# Roof collapse of a periodic elastomer stamp

**Lecturer:** A stamp with parallel raised strips is pressed onto a flat rigid substrate. The strips have width $2a$, the recesses between them have width $2w$ and depth $h$, and the period is $L=2(a+w)$. We want the pressure at which the roof of a recess first touches the substrate.

**Student:** The roof is a piece of rubber spanning a gap. Why not treat it as a bent beam?

**Lecturer:** Because our backing is thick. We model it as a linear elastic half-space in plane strain, with Young's modulus $E$, Poisson's ratio $\nu$ and $E'=E/(1-\nu^2)$. The other premises are:

- The strips are rigid and flat, and they press on the half-space without friction.
- The recess surfaces carry no traction, and there is no adhesion.
- Strains and slopes are small, so boundary conditions apply on the undeformed plane.

Let $x$ run across the strips, with $x=0$ at the middle of a recess. The contact pressure $q(x)$ is positive in compression, and the surface displacement $u(x)$ is positive into the stamp. The nominal pressure $p$ is the load divided by the whole stamp area, recesses included.

## Problem 1: The slope made by a periodic load

*Find $u'(x)$ for a pressure $q$ that has period $L$ and is even about $x=0$.*

**Lecturer:** Start from Flamant's solution. A normal line load $P$ per unit length at $x=0$ gives

$$u(x)=-\frac{2P}{\pi E'}\ln|x|+\text{const}.$$

**Student:** That logarithm has no limit at large distance. Adding infinitely many of them looks hopeless.

**Lecturer:** We need differences in displacement, so we add slopes. Each load contributes a slope proportional to $1/x$, and we take the periodic copies in pairs $\pm n$:

$$\frac1x+\sum_{n=1}^{\infty}\frac{2x}{x^2-n^2L^2}=\frac{\pi}{L}\cot\frac{\pi x}{L}.$$

The paired sum converges. Integrating over the loads in one period gives

$$u'(x)=-\frac{2}{E'L}\,\mathrm{PV}\!\!\int_{\text{period}} q(s)\cot\frac{\pi(x-s)}{L}\,ds ,$$

where PV denotes the principal value, needed when $x$ lies under a load.

**Student:** Pairing the terms differently could add a constant slope.

**Lecturer:** A constant slope is a tilt of the whole stamp. Since $q$ is even, symmetry requires $u'(0)=0$. The formula satisfies this, because at $x=0$ its integrand is odd in $s$. So the added constant is zero.

## Problem 2: The pressure under flat strips

*Write $\theta=\pi x/L$, $\theta_w=\pi w/L$ and $c=\cos\theta_w$. Show that*

$$q=\frac{p\,\sin\theta}{\sqrt{c^2-\cos^2\theta}},\qquad \theta_w<\theta<\pi-\theta_w,$$

*repeated with period $L$, carries the nominal pressure $p$ and leaves the surface flat under every strip.*

**Student:** This pressure is infinite at the strip edges. I object already.

**Lecturer:** It grows as the inverse square root of the distance from the edge, which is integrable, so the load is finite. Let us compute it. On the half strip $\theta_w<\theta<\pi/2$ substitute $\cos\theta=c\sin\varphi$. Then $\sqrt{c^2-\cos^2\theta}=c\cos\varphi$ and $\sin\theta\,d\theta=-c\cos\varphi\,d\varphi$, so

$$q\,d\theta=-p\,d\varphi,$$

with $\varphi$ running from $\pi/2$ down to $0$. The half strip contributes $p\pi/2$. Both halves together give the mean

$$\frac1L\int q\,dx=\frac1\pi\int_{\theta_w}^{\pi-\theta_w}q\,d\theta=\frac{2}{\pi}\,\frac{p\pi}{2}=p .$$

**Student:** The load is right. Now the flatness.

**Lecturer:** Let the observation point be $\xi=\pi x/L$. The pressure is the same at $\theta$ and $\pi-\theta$, so we may add the two kernels:

$$\cot(\xi-\theta)+\cot(\xi+\theta)=\frac{\sin2\xi}{\sin(\xi-\theta)\sin(\xi+\theta)}=-\frac{\sin 2\xi}{\cos^2\xi-\cos^2\theta}.$$

Insert this in the result of Problem 1, with $ds=L\,d\theta/\pi$ and the same substitution:

$$u'(x)=\frac{2p\sin2\xi}{\pi E'c^2}\,\mathrm{PV}\!\!\int_0^{\pi/2}\frac{d\varphi}{A-\sin^2\varphi},\qquad A=\frac{\cos^2\xi}{c^2}.$$

With $t=\tan\varphi$ the integral becomes

$$\mathrm{PV}\!\!\int_0^\infty\frac{dt}{A+(A-1)t^2}.$$

Under a strip $|\cos\xi|<c$, so $A<1$. Away from the strip's middle $A>0$ as well. Put $t_0^2=A/(1-A)$. The integrand is then $1/[(1-A)(t_0^2-t^2)]$, with antiderivative

$$\frac{1}{2t_0(1-A)}\ln\left|\frac{t_0+t}{t_0-t}\right| .$$

This vanishes at $t=0$ and as $t\to\infty$, and the contributions from the two sides of $t_0$ cancel in the principal value. Hence $u'=0$. At the middle of the strip the slope vanishes by symmetry.

**Student:** You showed that this pressure works. Another one might work too.

**Lecturer:** Take two finite-energy solutions with the same $p$ and subtract them. The difference has no net load per period. It has traction only under the strips, where its displacement is one constant. The work done by its traction per period is that constant times the net load, which is zero. So its strain energy is zero, and the two pressures agree. The pressure is also positive under the strips, so no part of a strip needs to pull.

## Problem 3: The shape of the roof

*Find how far the roof moves toward the substrate, relative to the strips.*

**Lecturer:** We have the same integral with the observation point in the recess. There $\cos\xi>c$ and $A>1$, so the integrand has no pole and

$$\int_0^\infty\frac{dt}{A+(A-1)t^2}=\frac{\pi}{2\sqrt{A(A-1)}} .$$

The slope becomes

$$u'(x)=\frac{2p}{E'}\,\frac{\sin\xi}{\sqrt{\cos^2\xi-c^2}},\qquad |x|<w .$$

**Student:** For $x>0$ this is positive. The roof would then be moving into the stamp, away from the substrate.

**Lecturer:** A positive slope says that $u$ increases from the recess middle to the strip edge. The strip is pushed farther into the stamp than the roof is. Seen from the strip, the roof moves toward the substrate by

$$v(x)=u(w)-u(x)=\int_x^w u'(s)\,ds .$$

Use $y=\cos(\pi s/L)$ as the variable, with $dy=-(\pi/L)\sin(\pi s/L)\,ds$:

$$v(x)=\frac{2pL}{\pi E'}\int_c^{\cos(\pi x/L)}\frac{dy}{\sqrt{y^2-c^2}}
=\frac{2pL}{\pi E'}\,\mathrm{arcosh}\frac{\cos(\pi x/L)}{\cos(\pi w/L)} .$$

The cosine in the numerator is largest at $x=0$, so the middle of the roof sags most:

$$v(0)=\frac{2pL}{\pi E'}\,\mathrm{arcosh}\!\left(\sec\frac{\pi w}{L}\right).$$

**Student:** A row of cracks in a solid has the same mathematics, and a crack opening counts two faces. Have you lost a factor of two?

**Lecturer:** Here one face moves. The substrate is rigid and flat, and $v(0)$ is the displacement of the stamp face alone. Doubling it would count a deformation that the substrate does not have.

## Problem 4: The collapse pressure

*Find the nominal pressure at first roof contact. Express it through the contact fraction $f=a/(a+w)$, and compare it with the result for an isolated recess.*

**Lecturer:** Rigid strips hold the undeformed roof at height $h$. First contact occurs when $v(0)=h$. With $L=2(a+w)$,

$$\boxed{\,p_c=\frac{\pi E'h}{4(a+w)\,\mathrm{arcosh}\!\left[\sec\dfrac{\pi w}{2(a+w)}\right]}\,}$$

**Student:** Is this the pressure on the strips? They are what touches the substrate.

**Lecturer:** It is the nominal pressure. The strips carry the whole load on the fraction $f$ of the area, so their mean pressure at first contact is $p_c/f$.

Now use $\pi w/L=\pi(1-f)/2$. The secant becomes $1/\sin(\pi f/2)$, and

$$\mathrm{arcosh}\frac{1}{\sin(\pi f/2)}=\ln\frac{1+\cos(\pi f/2)}{\sin(\pi f/2)}=\ln\cot\frac{\pi f}{4}.$$

Therefore

$$p_c=\frac{\pi E'h}{2L\,\ln\cot(\pi f/4)} .$$

**Student:** For wide recesses I would ignore the neighbours and use a single recess.

**Lecturer:** Let us test that. Keep $w$ fixed and let $L\to\infty$. Then $\mathrm{arcosh}(\sec\theta_w)\to\theta_w=\pi w/L$, and the formula reduces to

$$p_{\text{iso}}=\frac{E'h}{2w}.$$

At finite $L$ the ratio is

$$\frac{p_c}{p_{\text{iso}}}=\frac{\theta_w}{\mathrm{arcosh}(\sec\theta_w)} .$$

The denominator starts at zero and has derivative $\sec\theta_w$, which exceeds 1 for $0<\theta_w<\pi/2$. So the denominator exceeds $\theta_w$, and the ratio is below 1. Your single recess overestimates the collapse pressure.

**Student:** But my recess is wide!

**Lecturer:** What counts is $w/L$. The isolated limit needs strips much wider than the recesses, and a small contact fraction is the opposite case.

## Problem 5: Strips that shorten

*Replace the rigid strips by strips of the stamp's own elastomer. Find the new pressure $p_1$ at first roof contact.*

**Student:** I wanted this from the start. The strips are rubber, and they carry $p/f$.

**Lecturer:** We keep the solved half-space problem by a model construction. A thin rigid plate joins each strip to the backing, and the strip slides without friction on the plate and on the substrate. Its sides are free. It is then under uniform uniaxial stress in plane strain, so its compressive strain is $p/(fE')$. A strip of height $h$ shortens by

$$\Delta=\frac{p\,h}{fE'} .$$

The plate keeps the loaded surface of the backing flat, so the sag of Problem 3 is unchanged. It can be written $v(0)=h\,p/p_c$. The roof touches when sag and shortening together use up the depth:

$$\frac{h\,p_1}{p_c}+\frac{h\,p_1}{fE'}=h
\quad\Longrightarrow\quad
\frac1{p_1}=\frac1{p_c}+\frac1{fE'} .$$

**Student:** So the rigid-strip value is too high for my stamp.

**Lecturer:** Within this construction, yes: both terms on the right are positive, so $p_1<p_c$. The second term does not contain $h$. A deeper recess raises $p_c$ in proportion, but $p_1$ stays below $fE'$.

## Problem 6: A perfluoropolyether stamp with 5 percent contact area

*A model stamp stands for a perfluoropolyether elastomer. Its contact fraction is 5 percent, its period 2000 nm and its recess depth 20 nm. Its Young's modulus is assumed to be 10 MPa and its Poisson's ratio is assumed to be 0.5. Find the collapse pressure with rigid strips, then with elastic strips.*

**Lecturer:** Begin with the geometry and the modulus.

| Quantity | Value |
|---|---|
| strip width $2a=fL$ | 100 nm |
| recess width $2w=(1-f)L$ | 1900 nm |
| $E'=E/(1-\nu^2)$ | 13.3 MPa |
| $\ln\cot(\pi f/4)$ | 3.24 |

The rigid-strip formula gives

$p_c$ = 0.0647 MPa.

**Student:** My isolated recess gives 0.140 MPa.

**Lecturer:** The periodic result is 0.461 times that value. The difference comes from the neighbouring recesses, which leave each strip to carry the load of a whole period.

**Student:** Then a small contact fraction must be a disaster. If I halve it, I expect half the collapse pressure.

**Lecturer:** With rigid strips, and with period and depth fixed, $f$ enters through the logarithm. Halving $f$ multiplies $p_c$ by

$$\frac{\ln\cot(\pi f/4)}{\ln\cot(\pi f/8)},$$

which is 0.824 here. The mean pressure on the strips does respond strongly. It is $p_c/f$, and halving $f$ multiplies it by 1.65.

**Student:** And at the original fraction, how hard are the strips pressed?

**Lecturer:** At $p_c$ their mean pressure is 1.29 MPa. That is why we also need the result of Problem 5. The limit set by the strips is $fE'$ = 0.667 MPa, and the combined pressure is

$p_1$ = 0.0590 MPa.

At this pressure the backing sags by 18.2 nm and the strips shorten by 1.77 nm. The two add up to the recess depth of 20 nm.

**Student:** Which number do I quote for the stamp?

**Lecturer:** Quote each with its premises. For rigid strips the roof touches at 0.0647 MPa; for strips of the same elastomer, in the construction of Problem 5, it touches at 0.0590 MPa. Both belong to the model with the assumed elastic constants. At fixed geometry both are proportional to $E'$, so another modulus rescales them by the same factor.

The isolated-recess pressure levels off toward small contact fractions, while the collapse pressures for rigid and for elastic strips keep falling. All three are plotted against $f$ at a fixed period of 2000 nm and recess depth of 20 nm, with $E$ = 10 MPa and $\nu$ = 0.5.

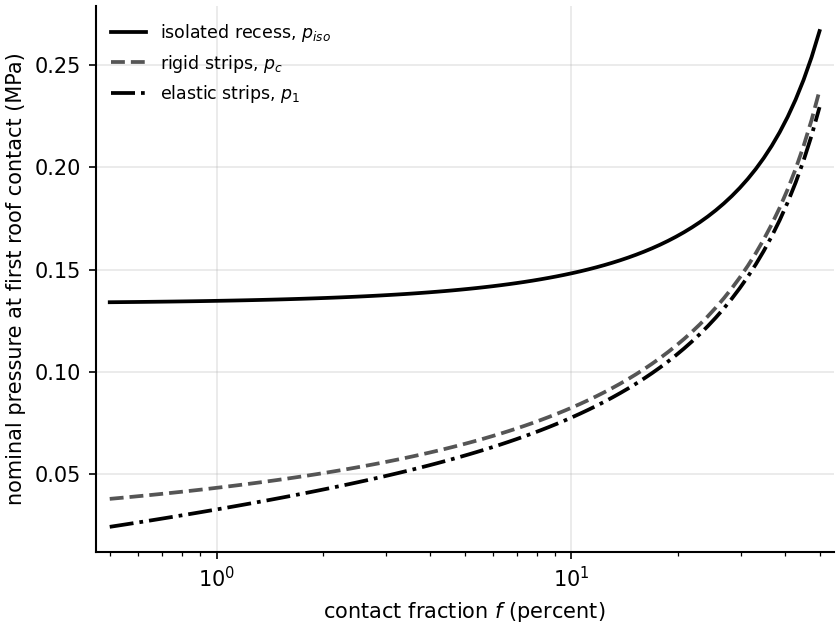

